\section*{Median thickness at the first crystal in a growing amorphous TiO$_2$ film}

\subsection*{Problem}

An amorphous TiO$_2$ film grows by atomic layer deposition at 200 $^\circ$C. After growth, one scan inspects an area $A = 1\ \mu\mathrm{m}^2$. The film is treated as a model system with these data:

\begin{itemize}
\item growth per cycle $g = 0.05$ nm (assumed);
\item cycle time $\tau = 10$ s (assumed);
\item nucleation rate $J = 0.01\ \mu\mathrm{m}^{-3}\,\mathrm{s}^{-1}$ (assumed), the expected number of crystal nuclei per unit amorphous volume and unit time.
\end{itemize}

\begin{enumerate}
\item Derive the probability $S(h)$ that no nucleus has formed under the scanned area by the time the film reaches thickness $h$.
\item Find the median onset thickness $h_{1/2}$, defined by $S(h_{1/2}) = 1/2$, and the growth time needed to reach it.
\item Find the probability that a film of 15 nm has no nucleus under the scan. Find also the thickness at which this probability is 0.95.
\item A longer purge raises the cycle time to 40 s, while $g$ and $J$ keep their values. Find the new median and the new probability at 15 nm.
\item Growth proceeds in steps. Find the smallest whole number of the original 10 s cycles after which the probability of no nucleus is at most 1/2.
\end{enumerate}

\subsection*{Premises and conventions}

The film starts at $h = 0$ at time $t = 0$ and has uniform thickness. Nuclei form at random and independently of one another in the volume of the film, with the same constant $J$ everywhere. The substrate interface and the free surface add no nuclei of their own. Until the first nucleus forms under the scan, the column of film there is fully amorphous, so no crystal from outside has grown into it.

``Onset'' means the formation of the nucleus, whatever its size. Counting stops when growth stops.

\subsection*{Solution}

\paragraph{1. Probability of no nucleus.}
For parts 1 to 4, the cycles are replaced by steady growth at the speed
\begin{equation}
v = \frac{g}{\tau} = \frac{0.05\ \mathrm{nm}}{10\ \mathrm{s}} = 0.00500\ \mathrm{nm\,s^{-1}} .
\end{equation}
At time $t$ the thickness is $vt$ and the amorphous volume under the scan is $Avt$. If this volume holds no nucleus yet, the probability that one forms in the next short interval $dt$ is $JAvt\,dt$. Let $P(t)$ be the probability of no nucleus up to time $t$. Then
\begin{equation}
\frac{dP}{dt} = -JAvt\,P, \qquad P(0) = 1 ,
\end{equation}
which has the solution
\begin{equation}
P(t) = \exp\left(-\frac{JAvt^2}{2}\right).
\end{equation}
Setting $t = h/v$ gives
\begin{equation}
S(h) = \exp\left(-\frac{JAh^2}{2v}\right).
\end{equation}

The exponent can be checked by counting layer by layer. When the film has thickness $h$, the layer at height $z$ above the substrate has existed for a time $(h-z)/v$. The expected number of nuclei is therefore
\begin{equation}
\int_0^h JA\,\frac{h-z}{v}\,dz = \frac{JAh^2}{2v} .
\end{equation}
The factor 1/2 arises because the layers have different ages: the bottom layer has existed for the full time $h/v$, and the top layer has just been deposited.

The units also agree. $J$ in $\mathrm{nm^{-3}\,s^{-1}}$, times $A$ in $\mathrm{nm^2}$, times $h^2$ in $\mathrm{nm^2}$, divided by $v$ in $\mathrm{nm\,s^{-1}}$, is a pure number.

\paragraph{2. Median onset thickness.}
Setting $S = 1/2$ and taking the logarithm gives $JAh_{1/2}^2/(2v) = \ln 2$, so
\begin{equation}
h_{1/2} = \sqrt{\frac{2v\ln 2}{JA}} .
\end{equation}
The product in the denominator is
\begin{equation}
JA = 0.0100\ \mu\mathrm{m}^{-1}\,\mathrm{s}^{-1} = 1.00 \times 10^{-5}\ \mathrm{nm^{-1}\,s^{-1}} .
\end{equation}
Hence
\begin{equation}
h_{1/2} = \sqrt{\frac{2\,(0.00500\ \mathrm{nm\,s^{-1}})\ln 2}{1.00 \times 10^{-5}\ \mathrm{nm^{-1}\,s^{-1}}}} = 26.3\ \mathrm{nm} .
\end{equation}
The film reaches this thickness after
\begin{equation}
t_{1/2} = \frac{h_{1/2}}{v} = 5270\ \mathrm{s} .
\end{equation}

The median belongs to the scan as well as to the film. Because $h_{1/2} \propto A^{-1/2}$, a square scan with twice the side length has half the median onset thickness in the same film. An onset thickness must therefore be reported together with the inspected area.

\paragraph{3. Probability at a chosen thickness, and the reverse.}
At 15 nm,
\begin{equation}
S = \exp\left[-\frac{(1.00 \times 10^{-5}\ \mathrm{nm^{-1}\,s^{-1}})(15\ \mathrm{nm})^2}{2\,(0.00500\ \mathrm{nm\,s^{-1}})}\right] = 0.799 .
\end{equation}
For a required probability $q$, the equation $S(h_q) = q$ gives
\begin{equation}
h_q = \sqrt{\frac{2v\ln(1/q)}{JA}} .
\end{equation}
With $q = 0.95$ this is $h_q = 7.16$ nm. A film that must be free of nuclei under the scan with this probability has to stay at or below that thickness.

\paragraph{4. Longer purge.}
The cycle time is four times as long and $g$ is unchanged, so the growth speed falls to a quarter:
\begin{equation}
v' = \frac{0.05\ \mathrm{nm}}{40\ \mathrm{s}} = 0.00125\ \mathrm{nm\,s^{-1}} .
\end{equation}
Since $h_{1/2} \propto v^{1/2}$, the median is halved:
\begin{equation}
h_{1/2}' = \sqrt{\frac{2v'\ln 2}{JA}} = 13.2\ \mathrm{nm} .
\end{equation}
The exponent of $S$ at fixed thickness is four times as large, so the probability of no nucleus at 15 nm is
\begin{equation}
S' = S^4 = 0.407 .
\end{equation}
The film contains the same volume as before, but every layer has spent four times as long at the growth temperature by the time the film reaches a given thickness.

Both curves start flat at $S = 1$ and then fall, and the one for the longer cycle crosses $S = 1/2$ at half the thickness. They show $S(h)$ for cycle times of 10 s and 40 s, with $A = 1\ \mu\mathrm{m}^2$, $g = 0.05$ nm and $J = 0.01\ \mu\mathrm{m}^{-3}\,\mathrm{s}^{-1}$ held fixed. At the marked thickness of 15 nm, the curve for the shorter cycle is still above 1/2, while the other is already below it.

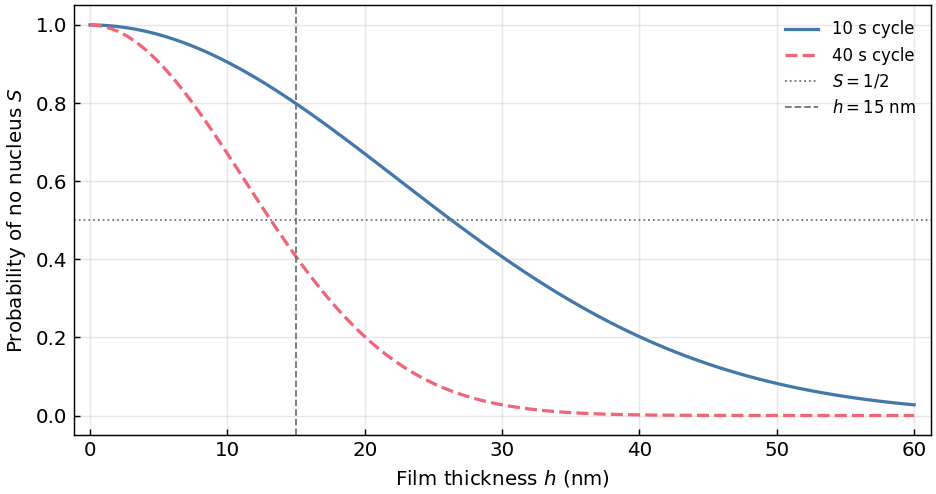

\paragraph{5. Whole cycles.}
Let each cycle add its increment $g$ at the start. During cycle $i$ the thickness is then $ig$ for the whole time $\tau$, and the expected number of nuclei in that cycle is $JAg\tau\,i$. Summing over $N$ cycles gives the probability of no nucleus,
\begin{equation}
S_N = \exp\left(-JAg\tau\sum_{i=1}^{N} i\right) = \exp\left[-\frac{JAg\tau\,N(N+1)}{2}\right].
\end{equation}
With $h = Ng$ and $v = g/\tau$, the exponent is that of part 1 multiplied by $1 + 1/N$. The condition $S_N \le 1/2$ becomes
\begin{equation}
N(N+1) \ge X, \qquad X = \frac{2\ln 2}{JAg\tau} ,
\end{equation}
or, for positive $N$,
\begin{equation}
N \ge \sqrt{X + \tfrac14} - \tfrac12 = 526.05 .
\end{equation}
The smallest whole number is $N = 527$ cycles, which gives a film of 26.35 nm.

Steady growth places the median at $h_{1/2}/g = \sqrt{X} = 526.55$ cycles. Because
\begin{equation}
\sqrt{X} < \sqrt{X + \tfrac14} < \sqrt{X} + \tfrac12 ,
\end{equation}
the bound on $N$ from stepped growth lies below $\sqrt{X}$ by less than half a cycle. Before rounding to whole cycles, the two descriptions therefore differ by less than $g/2 = 0.0250$ nm in median thickness.

\subsection*{Results}

\begin{tabular}{lll}
Quantity & Cycle of 10 s & Cycle of 40 s \\
\hline
Growth speed (nm s$^{-1}$) & 0.00500 & 0.00125 \\
Median onset thickness (nm) & 26.3 & 13.2 \\
Probability of no nucleus at 15 nm & 0.799 & 0.407 \\
\end{tabular}

\medskip
These values belong to the model with the assumed $J$, $g$ and $\tau$.